\section*{Fringe current between two bars on an unpatterned film}

\subsection*{Premises and dimensionless groups}

I take two straight parallel electrodes of length $W$ and spacing $L$ on a gated semiconductor film. Each bar has zero width along the current direction and is an equipotential without contact resistance. The film is homogeneous and isotropic, and it continues beyond the bars on all sides as a disc of radius $D$ about the midpoint between them. The gate lies under the whole film.

Voltages are magnitudes measured from the source, so the formulas hold for either carrier sign. With gate capacitance per area $C_i$, constant mobility $\mu$ and overdrive $V_{ov}$, the sheet conductance at vanishing drain voltage $V_D$ is $\sigma=\mu C_iV_{ov}$. The current can depend on $\sigma$, $V_D$, $V_{ov}$, $W$, $L$ and $D$. Dimensional analysis leaves
\begin{equation}
\frac{I}{\sigma V_D}=\Gamma\!\left(w,\frac{D}{L},v\right),\qquad w=\frac{W}{L},\quad v=\frac{V_D}{V_{ov}} .
\end{equation}
I write $g(w)$ for $\Gamma$ at $D\to\infty$ and $v\to0$. The usual extraction puts $w$ in place of $\Gamma$, so its apparent mobility obeys
\begin{equation}
\frac{\mu_{app}}{\mu}=\frac{\Gamma}{w},\qquad \varepsilon=\frac{g}{w}-1 .
\end{equation}
Here $\varepsilon$ is the fringe error as a fraction of the true mobility.

\subsection*{Solving the infinite sheet}

I put the bars at $y=\pm L/2$, $|x|\le W/2$, and write $z=x+iy$. The sheet outside the bars, with the point at infinity included, is doubly connected. It therefore maps conformally onto a cylinder $\zeta=\phi+i\eta$, with $\phi$ periodic in $2\pi$ and $|\eta|<H$. The bars become the two rims. On the cylinder the current is uniform, and circumference over height gives
\begin{equation}
g=\frac{2\pi}{2H}=\frac{\pi}{H}.
\end{equation}

To connect $H$ with $w$, I use the fact that $y$ is itself a harmonic function on the cylinder. It equals $\pm L/2$ on the rims. By reflection symmetry it vanishes on $\eta=0$, except at the image of infinity, which I place at $\zeta=0$. There $z\simeq-c/\zeta$ with real $c>0$, so $y$ tends to $\pi c\,\delta(\phi)$ as $\eta\to0^+$. For $0<\eta\le H$ the Fourier solution is
\begin{equation}
y=\frac c2\left(1-\frac{\eta}{H}\right)+\frac{L}{2}\frac{\eta}{H}
+c\sum_{j\ge1}\cos(j\phi)\,\frac{\sinh j(H-\eta)}{\sinh jH}.
\end{equation}
The conjugate function $x$ must return to its value after one turn in $\phi$. The part of $\partial y/\partial\eta$ that is independent of $\phi$ must then vanish, which gives $c=L$. Integrating $\partial x/\partial\phi=\partial y/\partial\eta$ along the rim $\eta=H$ gives
\begin{equation}
x=-L\sum_{j\ge1}\frac{\sin j\phi}{\sinh jH}.
\end{equation}
This is odd in $\phi$, and its full range is the bar length. Hence
\begin{equation}
w=2\max_{\phi}\sum_{j\ge1}\frac{\sin j\phi}{\sinh(\pi j/g)} .
\end{equation}
This relation determines $g(w)$ for every aspect ratio.

\subsection*{Long bars, $W\gg L$}

For large $g$ the series converges slowly, so I resum it with Poisson's formula and the integral
\begin{equation}
\int_{-\infty}^{\infty}\frac{\sin t\phi}{\sinh tH}\,dt=\frac{\pi}{H}\tanh\frac{\pi\phi}{2H}.
\end{equation}
On $0\le\phi\le\pi$ the result is
\begin{equation}
2\sum_{j\ge1}\frac{\sin j\phi}{\sinh(\pi j/g)}
=g\left[\tanh\frac{g\phi}{2}-\frac{\phi}{\pi}\right]+O\!\left(g\,e^{-\pi g}\right).
\end{equation}
With $u=g\phi/2$ the maximum lies at $\cosh^2u=\pi g/2$. Dropping the exponentially small terms, I get
\begin{equation}
w=g\sqrt{1-\frac{2}{\pi g}}-\frac{2}{\pi}\,\mathrm{arccosh}\sqrt{\frac{\pi g}{2}} .
\end{equation}
I call this the closed form. Expanding it for large $g$ gives
\begin{equation}
w=g-\frac{1+\ln(2\pi g)}{\pi}+\frac{1}{2\pi^2g}+O(g^{-2}).
\end{equation}
Inverting by iteration, I find
\begin{equation}
g=w+\frac{1+\ln(2\pi w)}{\pi}+\frac{1+2\ln(2\pi w)}{2\pi^2w}+\dots
\end{equation}
The first two terms give the conductance and the mobility error in the long-bar limit:
\begin{equation}
G\simeq\sigma\left[\frac WL+\frac1\pi\left(1+\ln\frac{2\pi W}{L}\right)\right],\qquad
\varepsilon\simeq\frac{L}{\pi W}\left(1+\ln\frac{2\pi W}{L}\right).
\end{equation}
The fringe current itself grows logarithmically with $W$, while its share of the total falls as $(L/W)\ln(W/L)$.

\subsection*{Short bars, $W\ll L$}

Now $H$ is large, and I expand in $q=e^{-H}=e^{-\pi/g}$. The first harmonic puts the maximum at $\phi=\pi/2$, and the second shifts it to $\phi=\pi/2-2q$ at leading order. Collecting terms through the third harmonic,
\begin{equation}
w=4q+8q^3+O(q^5).
\end{equation}
Solving for $\ln(1/q)=\pi/g$ gives
\begin{equation}
g=\frac{\pi}{\ln(4L/W)+W^2/(8L^2)+O(W^4/L^4)} .
\end{equation}
The conductance now depends on $W$ through a logarithm at leading order, so the formula $\sigma W/L$ loses its meaning as a first approximation. At $W/L=0.1$ the short-bar form gives $g/w=8.51$, which is the factor by which the usual extraction would inflate the mobility.

\subsection*{Crossovers in $W/L$}

I use two markers. The first is the aspect ratio at which fringe current equals the nominal current, $g=2w$. The closed form puts it at $W/L=1.14$.

The second is where the two limiting expressions meet, taking the long-bar form with its logarithm and the short-bar form with its quadratic correction. They cross at $W/L=1.43$. Both give $g=2.45$ there, against 2.62 from the closed form, a deficit of 6.6\%. Near this crossing I therefore use the closed form.

The plot below shows $g/w$ against $W/L$ for an infinite film at vanishing drain voltage, from the closed form and from the two limiting expressions. The long-bar form drops away from the closed form toward small $W/L$ and the short-bar form toward large $W/L$, and both lie below it where they cross. The closed form meets the line $g=2w$ at $W/L=1.14$, to the left of that crossing.

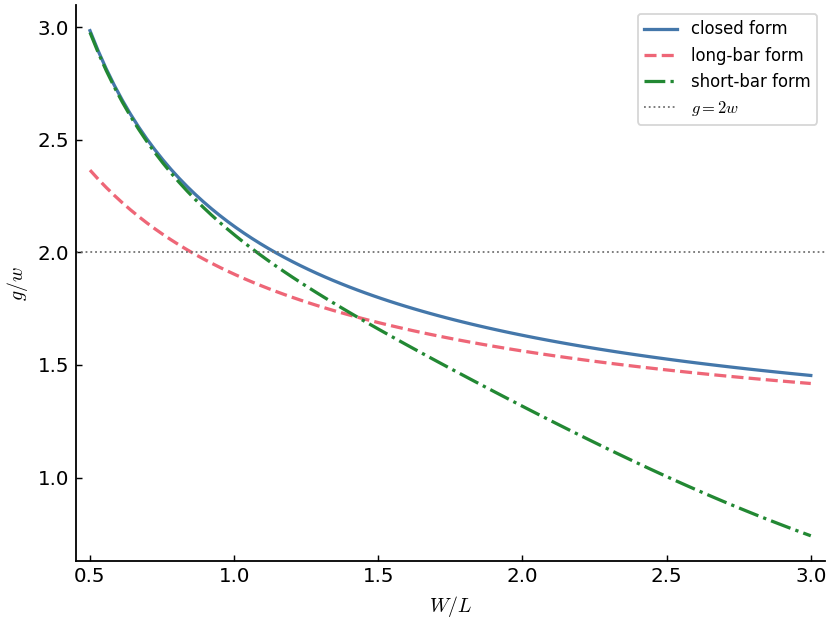

For an error target I set $g=(1+\varepsilon)w$ in the closed form. A fringe error of 1\% requires $W/L=269$.

\subsection*{Finite drain voltage}

I keep the gradual-channel premise, with local mobile charge $C_i(V_{ov}-V)$ per area and $V_D\le V_{ov}$. The sheet current density is then $-\nabla\Psi$, with
\begin{equation}
\Psi=\mu C_i\left(V_{ov}V-\frac{V^2}{2}\right).
\end{equation}
Current conservation makes $\Psi$ harmonic, and $\Psi$ is constant on each bar. The geometry problem is unchanged, so
\begin{equation}
\frac{I}{\sigma V_D}=g\left(1-\frac v2\right),\qquad
\frac{\mu_{app}}{\mu}=\frac gw\left(1-\frac v2\right).
\end{equation}
The bias correction lowers the apparent mobility and the fringe correction raises it. They cancel at
\begin{equation}
v_*=2\left(1-\frac wg\right).
\end{equation}
The condition $v_*\le1$ is the same as $g\le2w$. Cancellation thus reaches the edge of the permitted bias range at the aspect ratio where fringe and nominal currents are equal.

\subsection*{Finite film}

For $D\gg W,L$ and small $v$, the far potential of bars carrying $\pm I$ is that of a dipole, $ILy/(2\pi\sigma r^2)$. An insulating edge at $r=D$ requires zero radial current. To leading order this adds the potential $ILy/(2\pi\sigma D^2)$. The added potential is constant along each bar, so it needs no redistribution of current there. It raises the voltage between the bars by $IL^2/(2\pi\sigma D^2)$, hence
\begin{equation}
\frac1\Gamma=\frac1g+\frac{L^2}{2\pi D^2},\qquad
\Gamma\simeq g-\frac{g^2L^2}{2\pi D^2}.
\end{equation}
In this order the added resistance is independent of $W$.

In the opposite limit the film is cut to the rectangle between the bars, and $\Gamma=w$. Rayleigh's monotonicity theorem says that removing film cannot raise the conductance. Any film that contains this rectangle therefore has $w\le\Gamma\le g$ at small $v$.

For long bars, small bias and a wide film, the first corrections combine to
\begin{equation}
\frac{\mu_{app}}{\mu}-1\simeq
\frac{L}{\pi W}\left(1+\ln\frac{2\pi W}{L}\right)-\frac{V_D}{2V_{ov}}-\frac{WL}{2\pi D^2}.
\end{equation}

\subsection*{Numbers for a spin-coated polymer film}

My model system is an unpatterned spin-coated polymer semiconductor film with $W/L=20$. The closed form gives $g=21.88$. The fringe error is 9.42\%, and the leading formula gives 9.28\%. The table compares the two at other aspect ratios.

\begin{center}
\begin{tabular}{rrr}
$W/L$ & leading $\varepsilon$ (\%) & closed-form $\varepsilon$ (\%)\\
\hline
5 & 28.3 & 29.8\\
10 & 16.4 & 16.8\\
20 & 9.28 & 9.42\\
50 & 4.30 & 4.32\\
100 & 2.37 & 2.38
\end{tabular}
\end{center}

For the bias I take an assumed drain voltage of 1 V and an assumed overdrive of 20 V. The bias correction is then $-2.5$\% of the small-bias conductance. A made-up reading of $\mu_{app}=0.1$ cm$^2$/(V s) corresponds to $\mu=0.0937$ cm$^2$/(V s) after both corrections. At the same overdrive, fringe and bias errors would cancel at $V_D=3.44$ V.

For the film edge I take an assumed radius $D=5W$. The edge removes 0.40\% of the fringe current. If I formally extend the dipole correction until it equals the whole fringe current, I get $D/L=6.36$. This is less than the half-length $W/(2L)=10$, so it violates $D\gg W$, and the dipole law supplies no crossover radius here.

\subsection*{A width difference that removes the constant}

The scaling also suggests a second extraction. I use two bar pairs with the same $L$, at lengths $W$ and $2W$, each on its own wide film at small bias. Subtracting their long-bar conductances gives
\begin{equation}
G(2W)-G(W)\simeq\sigma\left[\frac WL+\frac{\ln2}{\pi}\right].
\end{equation}
The constant and the logarithm of $2\pi W/L$ have dropped out. If I read the mobility from the slope alone, the remaining fractional error is $L\ln2/(\pi W)$. For $W/L=20$ and its double, this leading estimate is 1.10\%, and the closed form gives 1.05\%. The single-device error at the shorter length was 9.42\%, so the difference reduces the fringe error by a factor of 9.0.